Dear colleague,

Two TEOS flow readings let us infer both the width of your isolation trenches and the supply pressure, although no depth-independent Knudsen diffusivity describes the flow.

**Data and premises**

The readings are made for this exercise and rounded to three figures. Two test trenches of the same unknown width $w$ are etched through a membrane. Above it is TEOS, of molecular mass $M$ = 208 amu, at $T$ = 400 K and unknown pressure $p$; below is vacuum. The flow $Q$ counts molecules per unit time and trench length.

| Trench | Depth $L$ (nm) | $Q$ (m⁻¹ s⁻¹) |
|---|---|---|
| 1 | 600 | 5.91 × 10¹⁵ |
| 2 | 3000 | 2.12 × 10¹⁵ |

Each flow has an independent relative standard error $\varepsilon$ = 0.5 %; depths and temperature are taken as error-free.

I assume infinitely long parallel walls, no gas collisions, no sticking, and re-emission by the cosine law. The Maxwellian gas, of density $n$ and mean speed $\bar v$, delivers the flux $\Gamma=n\bar v/4=p/\sqrt{2\pi Mk_BT}$. The transmission $W$ is defined by

$$Q=\Gamma w\,W(A),\qquad A=L/w. \tag{1}$$

**The hop variance diverges**

Measure depths $z$ and hops $x$ in units of $w$. Integrating the cosine law over the direction along the trench leaves the density $\tfrac12\cos\varphi$ for the angle to the wall normal in the cross-section. A flight between the walls changes the depth by $x=\tan\varphi$, so the hop density is

$$K(x)=\frac{1}{2(1+x^2)^{3/2}}.$$

Its truncated variance,

$$\int_{-X}^{X}x^2K\,dx=\operatorname{arsinh}X-\frac{X}{\sqrt{1+X^2}},$$

diverges as $\ln X$.

**The transmission carries the logarithm**

Let $\Gamma u(z)$ be the flux leaving either wall. The gas above acts as a continuation of the walls with $u=1$ for $z<0$, the vacuum as one with $u=0$ for $z>A$. Inside, the balance $u(z)=\int K(z-z')u(z')\,dz'$ is the condition that $u$ minimise

$$E[u]=\iint K(z-z')\,[u(z)-u(z')]^2\,dz\,dz'=2\int_0^\infty K(x)g(x)\,dx,$$

where $g(x)=\int[u(z)-u(z+x)]^2dz$ and unmarked integrals cover the whole axis.

Let $\chi$ be 1 for $z<A$ and 0 beyond. The associated bilinear form $E[u,\chi]=2\int_{z<A}\int_{z'>A}K(z-z')u(z)\,dz'dz$ counts the flights from both walls through the exit, so it equals $W$. Since $u-\chi$ vanishes outside the trench, stationarity gives $E[u,u-\chi]=0$. Hence $W=\min E$.

For a lower bound, note that $u(z)-u(z+x)$ integrates to $x$ and vanishes outside an interval of length $A+x$. The Cauchy–Schwarz inequality then gives $g\ge x^2/(A+x)$. For an upper bound, insert the ramp $u=1-z/A$, which has $g=x^2/A-\tfrac13x^3/A^2$ for $x<A$ and $g=x-A/3$ beyond. Integration yields $W_-\le W\le W_+$, with $r=\sqrt{1+A^2}$ and

$$W_-=\frac{A^2}{r^3}\left(\operatorname{arsinh}A+\operatorname{arsinh}\frac1A\right)-\frac{A-1}{r^2},$$

$$W_+=\frac{\operatorname{arsinh}A}{A}+\frac13\,\frac{(A^2-2)r+2-A^3}{A^2}.$$

As $A\to\infty$, $AW_--\ln A\to\ln 2-1$ and $AW_+-\ln A\to\ln 2-\tfrac12$. To leading logarithmic order, therefore,

$$W\simeq\frac wL\ln\frac Lw .$$

The diffusivity defined by Fick's law, $Q=wDn/L$, is

$$D=\frac{\bar vw}{4}\,AW\simeq\frac{\bar vw}{4}\ln\frac Lw, \tag{2}$$

which has no limit at large depth.

The bounds on $W$ confine the scaled diffusivity $4D/(\bar v w)=AW$ to a narrow band, plotted here against the aspect ratio. At large $A$ both edges rise parallel to $\ln A$, whereas a depth-independent diffusivity would be a horizontal line. The two points inside the band are your trenches, at the aspect ratios 6.1 and 30.3 and with the numerical transmissions found below.

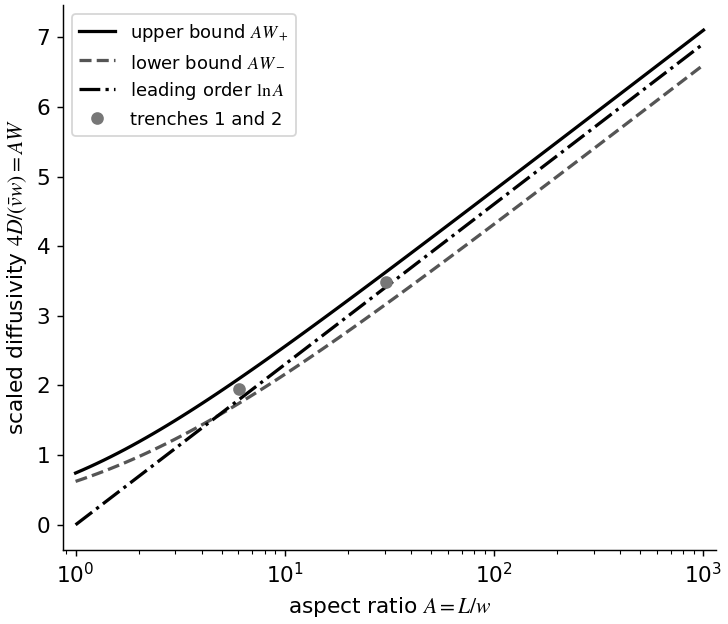

**Inversion**

For finite $A$, I minimise $E$ over functions constant on $N$ equal cells and extrapolate linearly in $1/N^2$ from $N$ = 30 and 60. Using 40 and 80 cells instead changes the deep trench's transmission by 0.01 %.

The pressure cancels from the ratio of the readings:

$$\frac{Q_1}{Q_2}=\frac{W(L_1/w)}{W(L_2/w)}.$$

Solving with $Q_1/Q_2$ = 2.79 gives $w$ = 99.1 nm, so the deep trench has aspect ratio 30.3. Its transmission is 0.115, between the bounds 0.105 and 0.120. Equation (1) then gives $p$ = 20.3 Pa.

**How the errors carry through**

Define $\mu_i=-d\ln W/d\ln A$ at trench $i$; numerically $\mu_1$ = 0.548 and $\mu_2$ = 0.711. Linearising (1),

$$\delta\ln Q_i=\delta\ln p+(1+\mu_i)\,\delta\ln w .$$

Because $\Delta=\mu_2-\mu_1$ = 0.16 is nonzero, the solution is locally unique, and

$$\delta\ln w=\frac{\delta\ln Q_2-\delta\ln Q_1}{\Delta},\qquad 
\delta\ln p=\frac{(1+\mu_2)\,\delta\ln Q_1-(1+\mu_1)\,\delta\ln Q_2}{\Delta}.$$

Adding the independent errors in quadrature,

$$\frac{\sigma_w}{w}=\frac{\sqrt2\,\varepsilon}{\Delta},\qquad 
\frac{\sigma_p}{p}=\frac{\varepsilon}{\Delta}\sqrt{(1+\mu_1)^2+(1+\mu_2)^2}.$$

Thus $\sigma_w$ = 4.3 nm and $\sigma_p$ = 1.4 Pa, with correlation coefficient -0.9988. The readings were generated from the assumed values 100 nm and 20 Pa; both are recovered within one standard error.

A depth-independent $D\propto w$ would give $W\propto1/A$ and $\Delta=0$, fixing the product $pw^2$ but neither factor. The leading logarithmic form has $\mu=1-1/\ln A$, so it separates them, with a $\Delta$ that shrinks as both trenches deepen at fixed depth ratio. If you measure $p$ independently with relative error $\varepsilon$, the deep trench alone gives $\sigma_w/w=\sqrt2\,\varepsilon/(1+\mu_2)$ = 0.41 %, against 4.4 % now.

Finally, (2) gives $D_1$ = 0.097 cm²/s and $D_2$ = 0.17 cm²/s for the model. Their ratio, $Q_2L_2/(Q_1L_1)$ = 1.79 ± 0.01, follows directly from the readings and depths. Nor can you carry $D_2$ to deeper structures: at the inferred width and ten times the depth, the bound $W_-$ requires a diffusivity of at least 1.55 $D_2$.

With best regards